## How does H-atom recombination on hot TiN respond to flux, temperature and site density?

> I'm modelling a TiN surface at 600 K under an H-atom flux $\Phi$ of 10¹⁷ cm⁻² s⁻¹. An atom hitting an empty site sticks with probability $s$. An atom hitting a filled site abstracts the adsorbed H with probability $p$, and the H₂ leaves. Adsorbed atoms can also desorb as atoms.
>
> My assumed parameters are $s$ = 0.2, $p$ = 0.05, a site density $N$ of 10¹⁵ cm⁻², and a desorption rate $k_d=\nu e^{-E/k_BT}$ with $\nu$ = 10¹³ s⁻¹ and $E$ = 1.4 eV.
>
> What happens to the recombination probability $\gamma$ if I change one thing at a time: double the flux, double $N$, heat by 20 K, double $s$, or double $p$? I expected more sites to give more recombination.

## Answer

More sites give *less* recombination in this model. The reason lies in the coverage.

### The result to work from

Let $\theta$ be the filled fraction of sites. I take equivalent sites holding at most one atom each, no reaction between adsorbed atoms, and no adsorption of H₂. Atoms that neither stick nor abstract are reflected. In steady state, filling balances abstraction and desorption:

$$s\Phi(1-\theta)=p\Phi\theta+Nk_d\theta .$$

With $\kappa=Nk_d/\Phi$, this gives

$$\theta=\frac{s}{s+p+\kappa}.$$

Define $\gamma$ as the net number of H atoms lost from the gas per incident atom. Sticking and abstraction each remove a gas atom, while desorption returns one:

$$\gamma=s(1-\theta)+p\theta-\kappa\theta .$$

The balance says $s(1-\theta)=(p+\kappa)\theta$, so

$$\boxed{\gamma=2p\theta=\frac{2sp}{s+p+\kappa}}$$

The factor 2 counts both atoms in each H₂ molecule.

### Reasoning first

Each change below leaves all other parameters fixed, including $s$, $p$, $\nu$ and $E$ during heating.

- **Double the flux: $\gamma$ rises, by less than a factor of 2.** At a given coverage, desorption per incident atom is halved, so the coverage rises. But $\kappa$ is one of three terms in the denominator, so the denominator shrinks to more than half.
- **Double $N$: $\gamma$ falls, but stays above half.** At a given coverage, the arriving atoms fill and abstract at the same rates per area as before, while twice as many adsorbed atoms are available to desorb. The coverage must drop, and $\gamma=2p\theta$ drops with it.
- **Heat the surface: $\gamma$ falls.** The desorption rate per adsorbed atom, $k_d$, rises by a factor
$$q=\exp\left[\frac{E}{k_B}\left(\frac1T-\frac1{T+\Delta T}\right)\right],$$
and $\gamma$ falls by less than this factor.
- **Double $s$: $\gamma$ rises, by less than a factor of 2.** Sites fill faster, but fewer are left empty.
- **Double $p$: $\gamma$ rises, by less than a factor of 2.** Each hit on a filled site is twice as effective, but faster abstraction lowers the coverage.

### Now the calculation

Write $D=s+p+\kappa$ for the original denominator. Your parameters give $k_d$ = 17.4 s⁻¹, $\kappa$ = 0.174, $\theta$ = 0.472 and $\gamma$ = 0.0472.

If a change multiplies $\kappa$ by $r$, then

$$\frac{\gamma'}{\gamma}=\frac{D}{D+(r-1)\kappa}=\frac{1}{1+(r-1)\kappa/D}.$$

Doubling the flux means $r=1/2$, doubling $N$ means $r=2$, and heating means $r=q$. Here $\kappa/D$ = 0.410 and $q$ = 2.40.

Doubling a probability also doubles the numerator:

$$\frac{\gamma'}{\gamma}=\frac{2}{1+s/D}\quad(s\to2s),\qquad \frac{\gamma'}{\gamma}=\frac{2}{1+p/D}\quad(p\to2p).$$

| Change | $\gamma'/\gamma$ | New $\gamma$ |
|---|---:|---:|
| Flux doubled | 1.26 | 0.0593 |
| $N$ doubled | 0.709 | 0.0334 |
| Heated by 20 K | 0.636 | 0.0300 |
| $s$ doubled | 1.36 | 0.0641 |
| $p$ doubled | 1.79 | 0.0844 |

Doubling $p$ raises $\gamma$ more than doubling $s$ because $p<s$: the smaller probability contributes less to the denominator. Doubling the flux does less than either, since its factor can be written as

$$\frac{2}{1+s/D+p/D}.$$

### Can more flux cancel the heating?

Yes. Flux and temperature enter here through $\kappa\propto k_d/\Phi$ alone. Multiplying the flux by the same $q$, here 2.40, restores the original $\kappa$, and hence the original $\theta$ and $\gamma$.

The flux sensitivity is

$$\frac{\partial\ln\gamma}{\partial\ln\Phi}=\frac{\kappa}{s+p+\kappa}.$$

It is positive whenever atoms desorb. At $k_d=0$ it vanishes, and $\gamma=2sp/(s+p)$ is independent of flux. For your parameters that desorption-free value is 0.0800, compared with 0.0472 at 600 K.

Temperature is varied in the figure, which shows $\gamma$ at your flux, a tenth of it and ten times it, with $s$, $p$, $N$, $\nu$ and $E$ held at your values. Each curve falls from the desorption-free value as the surface is heated, and a higher flux moves the fall to higher temperature.

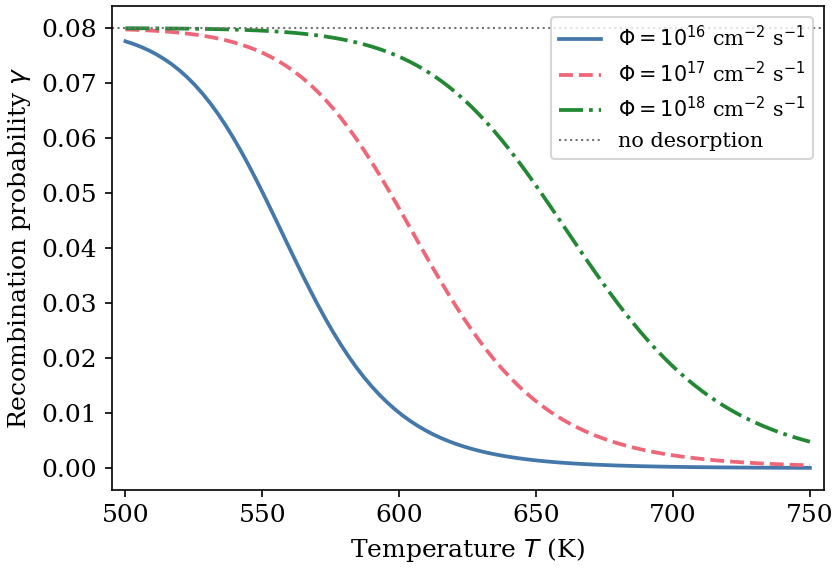

